Dear colleague,

A cap that mixes two dipole formers of opposite sign has one composition at which it leaves the flat-band voltage where the uncapped stack has it. If the formers share the interface sites and act additively, with full-coverage shifts $D_1$ and $D_2$, former 2 must then hold the fraction $D_1/(D_1-D_2)$ of the occupied sites. I derive this from Gauss's law, work out how closely you have to meet that composition and what scatter remains there, and finish with a model of La and Al at HfO₂/SiO₂.

## Premises and conventions

The coordinate $z$ runs along the normal, from the semiconductor surface at $z=0$ to the gate at $z=t$. A lower oxide meets an upper oxide at $z=z_I$. I use SI units, and $\varepsilon$ denotes an absolute permittivity. My premises are these.

1. **Dielectric.** The oxides are linear dielectrics with a permittivity $\varepsilon(z)>0$ that does not vary along the interface. The cap changes neither this profile nor the thicknesses. The stack is laterally periodic, with a cell of area $A$ that may be as large as you wish.

2. **Flat band.** The gate and the semiconductor surface are equipotential planes. The flat-band voltage $V_{\mathrm{FB}}$ is the gate voltage at which the laterally averaged field at $z=0$ vanishes. It equals the electrostatic potential difference across the oxides in that state plus a constant $V_0$, which contains the work-function difference and is unchanged by the cap.

3. **Shared sites.** The interface offers $N_s$ equivalent sites per unit area. Each is empty, holds one atom of former 1, or holds one atom of former 2.

4. **Additivity.** An occupied site adds to the uncapped stack a charge distribution, which I call a unit. The unit is fixed by the kind of former and does not depend on the gate voltage or on the occupation of other sites. An empty site adds nothing, and all other charges in the stack stay as they were.

5. **Neutrality.** Each unit lies inside the oxides and has zero net charge.

Let $\theta$, with $0<\theta\le 1$, be the fraction of sites that are occupied, and let $x$ be the fraction of the *occupied* sites held by former 2. The areal densities of the formers are then

$$n_1=N_s\theta(1-x),\qquad n_2=N_s\theta x. \tag{1}$$

I count a shift as positive when the cap raises the flat-band voltage:

$$\Delta V=V_{\mathrm{FB}}(\text{capped})-V_{\mathrm{FB}}(\text{uncapped}).$$

## Step 1: From discrete charges to a one-dimensional equation

The units are discrete, so I begin in three dimensions. Let $\rho$ be the charge density apart from the polarization charge already described by $\varepsilon$, and let $\phi$ be the potential. Gauss's law reads $\nabla\cdot(\varepsilon\nabla\phi)=-\rho$. Because $\varepsilon$ has no lateral variation, it splits into

$$\varepsilon(z)\,\nabla_{\parallel}^{2}\phi+\frac{\partial}{\partial z}\left(\varepsilon(z)\frac{\partial\phi}{\partial z}\right)=-\rho,$$

where $\nabla_{\parallel}$ acts along the interface.

Average this over the cell at fixed $z$, and mark the average by a bar. By the divergence theorem, the first term becomes the flux of $\nabla_{\parallel}\phi$ through the edges of the cell. Periodicity makes the contributions of opposite edges cancel, which leaves

$$\frac{d}{dz}\left(\varepsilon(z)\frac{d\bar\phi}{dz}\right)=-\bar\rho(z). \tag{2}$$

The electrodes are equipotentials, so their potentials equal $\bar\phi(0)$ and $\bar\phi(t)$. The flat-band condition also refers to an average. The flat-band voltage is therefore determined by $\bar\rho(z)$: ordered, random and clustered arrangements with the same numbers of units give the same value.

## Step 2: The flat-band voltage of a charge profile

At flat band, $d\bar\phi/dz=0$ at $z=0$. Integrating (2) upward from that plane gives

$$\varepsilon(z)\frac{d\bar\phi}{dz}=-\int_0^z\bar\rho(z')\,dz'.$$

Divide by $\varepsilon(z)$, integrate across the oxides and use premise 2:

$$V_{\mathrm{FB}}=V_0-\int_0^t\frac{dz}{\varepsilon(z)}\int_0^z\bar\rho(z')\,dz'.$$

The double integral covers the triangle $0<z'<z<t$. Taking the $z$ integral first, at fixed $z'$, turns it into

$$V_{\mathrm{FB}}=V_0-\int_0^t\bar\rho(z')\,w(z')\,dz',\qquad w(z')=\int_{z'}^t\frac{dz}{\varepsilon(z)}. \tag{3}$$

The weight $w(z')$ is the inverse capacitance per unit area between the plane $z'$ and the gate. It is positive inside the oxides and falls to zero at the gate. A positive charge thus lowers the flat-band voltage, and lowers it more the nearer it lies to the semiconductor.

Now subtract (3) for the uncapped stack from (3) for the capped one. The constant $V_0$ cancels by premise 2, the weight is the same in both by premise 1, and the charges already present cancel by premise 4. With $\delta\bar\rho$ the averaged charge density added by the cap,

$$\Delta V=-\int_0^t\delta\bar\rho(z)\,w(z)\,dz. \tag{4}$$

## Step 3: The full-coverage shift of one former

Let $\lambda_i(z)\,dz$ be the charge that one unit of former $i$ places between the planes $z$ and $z+dz$. Since the sites are equivalent, this profile is the same on every site. If former $i$ fills them all, then $\delta\bar\rho=N_s\lambda_i$, and (4) gives its full-coverage shift:

$$D_i=-N_s\int_0^t\lambda_i(z)\,w(z)\,dz. \tag{5}$$

To fix the meaning of the sign, take uniform permittivities $\varepsilon_L$ and $\varepsilon_H$ for the lower and upper oxides. Let the unit consist of a charge $q_i$, of either sign, at a distance $b_i$ above the interface and a charge $-q_i$ at a distance $a_i$ below it. Equation (5) becomes

$$D_i=N_sq_i\,[\,w(z_I-a_i)-w(z_I+b_i)\,].$$

The difference of the weights is the integral of $1/\varepsilon$ from the lower charge to the upper one, so

$$D_i=N_sq_i\left(\frac{a_i}{\varepsilon_L}+\frac{b_i}{\varepsilon_H}\right). \tag{6}$$

A unit whose positive end faces the gate has $D_i>0$, and one whose positive end faces the semiconductor has $D_i<0$.

Equation (6) contains neither oxide thickness, and the same holds for a neutral unit of any shape. Adding lower oxide beneath the units leaves $w$ at their charges unchanged, because $w$ is an integral from the charge to the gate. Adding a thickness $\delta t$ of upper oxide above them raises $w$ at every charge by the same amount $\delta t/\varepsilon_H$. By (5), $D_i$ then changes by

$$-\frac{N_s\,\delta t}{\varepsilon_H}\int_0^t\lambda_i(z)\,dz,$$

which is zero by premise 5. In each case the shift is counted from an uncapped stack of the same thicknesses.

## Step 4: The shift of the mixture

By premise 4, each unit keeps its profile in the mixture. The added charge density is therefore $\delta\bar\rho=n_1\lambda_1+n_2\lambda_2$. Insert this in (4) and express each of the two integrals through (5):

$$\Delta V=\frac{n_1}{N_s}D_1+\frac{n_2}{N_s}D_2.$$

With the densities (1), this is

$$\Delta V=\theta\,[\,(1-x)D_1+xD_2\,]. \tag{7}$$

The sharing of sites enters through the weights $1-x$ and $x$. At fixed coverage, every unit of former 2 that you add replaces a unit of former 1. The slope of the shift with composition is consequently $\theta(D_2-D_1)$, in which the magnitudes of two opposite shifts add.

## Step 5: The compensation composition

Since $\theta>0$, the shift (7) vanishes when its bracket does:

$$D_1-x\,(D_1-D_2)=0.$$

For $D_1\ne D_2$ this linear equation has the single root

$$\boxed{\,x_0=\frac{D_1}{D_1-D_2}\,} \tag{8}$$

and former 1 holds the remaining fraction $1-x_0=-D_2/(D_1-D_2)$.

For the root to describe a mixture, it must satisfy $0<x_0<1$, which is equivalent to $x_0(1-x_0)>0$. From (8),

$$x_0(1-x_0)=-\frac{D_1D_2}{(D_1-D_2)^2}.$$

A compensating mixture therefore exists if $D_1$ and $D_2$ have opposite signs. If they have the same sign, the bracket in (7) is a weighted mean of two numbers of that sign and cannot vanish for any $x$ between 0 and 1. From here on I take $D_1D_2<0$, so that

$$x_0=\frac{|D_1|}{|D_1|+|D_2|},\qquad \left.\frac{n_2}{n_1}\right|_{x_0}=\frac{|D_1|}{|D_2|}.$$

The weaker former must be in the majority, in inverse proportion to its strength.

The root does not contain the coverage. It is also unchanged when both shifts are multiplied by a common nonzero factor, so reversing the sign convention for $\Delta V$ does not affect it. By Step 3 it is independent of the two oxide thicknesses. These statements hold under premises 1 to 5, for units of any shape.

## Step 6: Locating the composition and holding it

Using (8) to eliminate $D_1=x_0(D_1-D_2)$ from the constant term of (7) gives

$$\Delta V=\theta\,(D_2-D_1)\,(x-x_0). \tag{9}$$

This gives you a test of the premises. Plots of shift against $x$, each at a fixed coverage, must be straight lines that cross zero at one common composition, with slopes proportional to the coverage. Equation (9) also gives the process window. To keep $|\Delta V|$ within a tolerance $\tau$, you need

$$|x-x_0|\le\frac{\tau}{\theta\,|D_1-D_2|}. \tag{10}$$

You can find $x_0$ without reaching full coverage. Two samples, each with a single former, at coverages $\theta_1$ and $\theta_2$, show the shifts $S_1=\theta_1D_1$ and $S_2=\theta_2D_2$. Substituting $D_i=S_i/\theta_i$ in (8) gives

$$x_0=\frac{\theta_2S_1}{\theta_2S_1-\theta_1S_2}.$$

If the two coverages are equal, they cancel and need not be known.

For the uncertainty, suppose that you read three flat-band voltages: $V_1$ and $V_2$ on fully covered samples, and $V_r$ on an uncapped reference. Then $D_i=V_i-V_r$, and (8) becomes $x_0=(V_1-V_r)/(V_1-V_2)$. Its derivatives are

$$\frac{\partial x_0}{\partial V_1}=\frac{1-x_0}{D_1-D_2},\qquad \frac{\partial x_0}{\partial V_2}=\frac{x_0}{D_1-D_2},\qquad \frac{\partial x_0}{\partial V_r}=-\frac{1}{D_1-D_2}.$$

If the three readings have independent errors of standard deviation $u$, their contributions add in quadrature. To first order in $u$, the standard deviation of the inferred composition is

$$u_x=\frac{u}{|D_1-D_2|}\sqrt{1+x_0^2+(1-x_0)^2}. \tag{11}$$

The first term under the root comes from the reference. It exceeds the other two together, since their sum is $1-2x_0(1-x_0)<1$.

## Step 7: From site fraction to supplied fraction

Equation (8) refers to atoms on interface sites, whereas you control the atoms supplied in the cap. To connect the two, I add the premise that a fixed fraction $\eta_i>0$ of the supplied atoms of former $i$ reaches a site, while the rest add no charge. This premise is restricted to supplies for which $n_1+n_2\le N_s$.

Let $\Phi$ be the total number of atoms supplied per unit area and $y$ the fraction of them that are former 2. Then $n_1=\eta_1(1-y)\Phi$ and $n_2=\eta_2y\Phi$, so

$$x=\frac{\eta_2y}{\eta_1(1-y)+\eta_2y}. \tag{12}$$

By Step 4, compensation requires $n_1D_1+n_2D_2=0$, or $\eta_1(1-y)D_1+\eta_2yD_2=0$. Solving for $y$ gives

$$y_0=\frac{\eta_1D_1}{\eta_1D_1-\eta_2D_2}. \tag{13}$$

This is (8) with each shift weighted by its incorporation fraction. The supplied fraction $y_0$ coincides with $x_0$ when $\eta_1=\eta_2$, and exceeds it when former 2 is incorporated less efficiently.

## Step 8: The scatter that remains at compensation

To describe a gate of finite area, I model it as one periodic cell containing $M=N_sA$ sites, and I add the premise that the sites are occupied independently. In this step $\theta$ and $x$ specify probabilities: a site is empty with probability $1-\theta$, holds former 1 with probability $\theta(1-x)$, and holds former 2 with probability $\theta x$.

Assign to site $k$ the value $d_k=0$, $D_1$ or $D_2$ in these three cases. Step 4 applies to each configuration with its actual numbers of units, so the shift of one gate is

$$\Delta V_{\mathrm{gate}}=\frac1M\sum_{k=1}^{M}d_k.$$

The mean of each $d_k$, and hence of this sum divided by $M$, is the $\Delta V$ of (7). Variances of independent terms add, so the variance from gate to gate is

$$\sigma^2=\frac{\theta\,[\,(1-x)D_1^2+xD_2^2\,]-(\Delta V)^2}{M}.$$

At $x=x_0$ the mean shift is zero, and the bracket reduces to

$$\frac{-D_2D_1^2+D_1D_2^2}{D_1-D_2}=-D_1D_2.$$

The standard deviation at compensation is therefore

$$\sigma_0=\sqrt{\frac{\theta\,|D_1D_2|}{N_sA}}. \tag{14}$$

The two formers cancel in the mean, but both contribute positively to the variance. A compensated cap thus leaves a scatter that grows as the inverse square root of the gate area when you shrink the gate.

## Numerical illustration: La and Al at HfO₂/SiO₂

Let SiO₂ be the lower oxide and HfO₂ the upper, with La as former 1 and Al as former 2. All material parameters here are assumed, including the signs of the two dipoles, so the results belong to the model and are not measured properties of these materials.

I assume relative permittivities of 4 for the lower oxide and 20 for the upper, and a site density of 1 nm⁻². For the units I assume the charge pairs of Step 3, with the values below, where $e$ is the positive elementary charge. The last column follows from (6).

| Former | $q_i/e$ | $a_i$ (nm) | $b_i$ (nm) | $D_i$ (mV) |
|---|---|---|---|---|
| 1, La | −0.4 | 0.2 | 0.2 | −434 |
| 2, Al | 0.5 | 0.1 | 0.1 | 271 |

Equation (8) gives $x_0$ = 0.615. Al is the weaker former in this model and must hold 61.5% of the occupied sites, which is 1.60 Al atoms for each La atom.

Take a coverage $\theta$ = 0.6. Compensation then needs 0.231 La atoms and 0.369 Al atoms per nm², and (7) gives these shifts across the composition range:

| Al fraction $x$ | $\Delta V$ (mV) |
|---|---|
| 0 | −261 |
| 1/4 | −155 |
| 1/2 | −48.9 |
| 0.615 | 0 |
| 3/4 | 57.0 |
| 1 | 163 |

The slope in (9) is 4.23 mV per percentage point of Al. For a tolerance of 10 mV, (10) allows $x$ to depart from $x_0$ by 0.0236 on either side. If each of your three calibration readings has a standard deviation of 5 mV, (11) gives $u_x$ = 0.00875, which is smaller than that allowance.

Compared with the coverage $\theta$ = 0.6, full coverage gives a steeper line and $\theta$ = 0.3 a flatter one when the shift (7) is plotted against the Al fraction, with $D_1$ = −434 mV and $D_2$ = 271 mV held fixed. All three lines cross zero at the same $x_0$ = 0.615. A higher coverage thus leaves the compensation composition where it is, but requires you to meet it more closely.

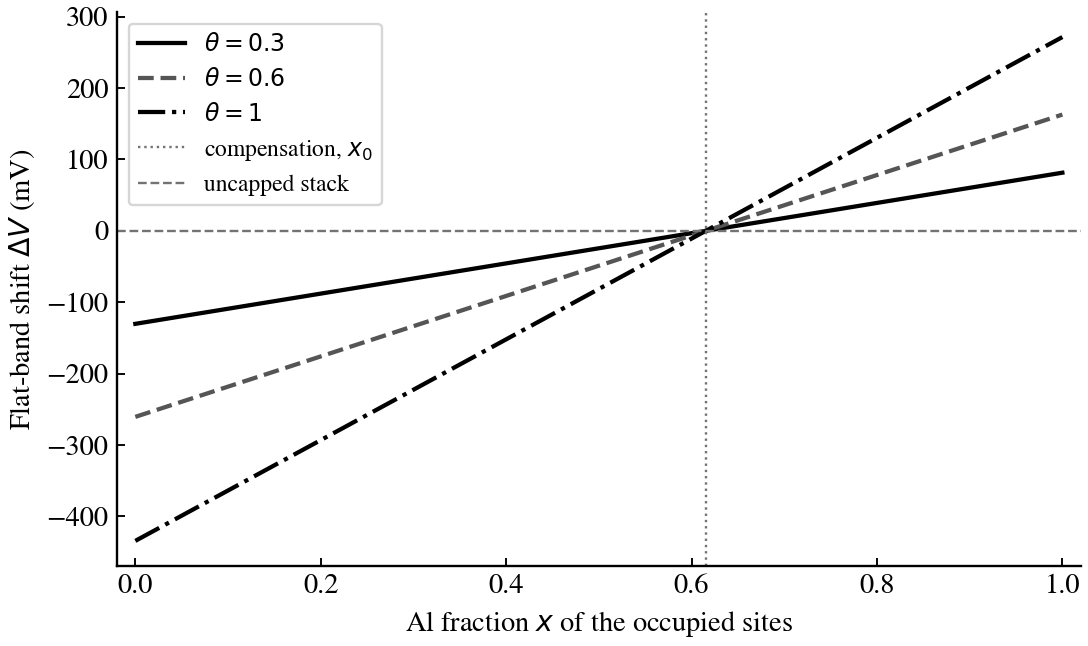

Now assume incorporation fractions of 0.8 for La and 0.6 for Al. By (13), the cap must be supplied with an Al fraction $y_0$ = 0.681. If you supplied the fraction $x_0$ instead, (12) would put the site fraction at 0.545. At the same coverage the shift would be −29.6 mV, outside the tolerance.

Finally, a square gate of side 30 nm contains 900 sites. With the correct supply and independent occupation, such gates have zero mean shift in this model, and (14) leaves you a standard deviation of 8.86 mV from one gate to the next.

With best regards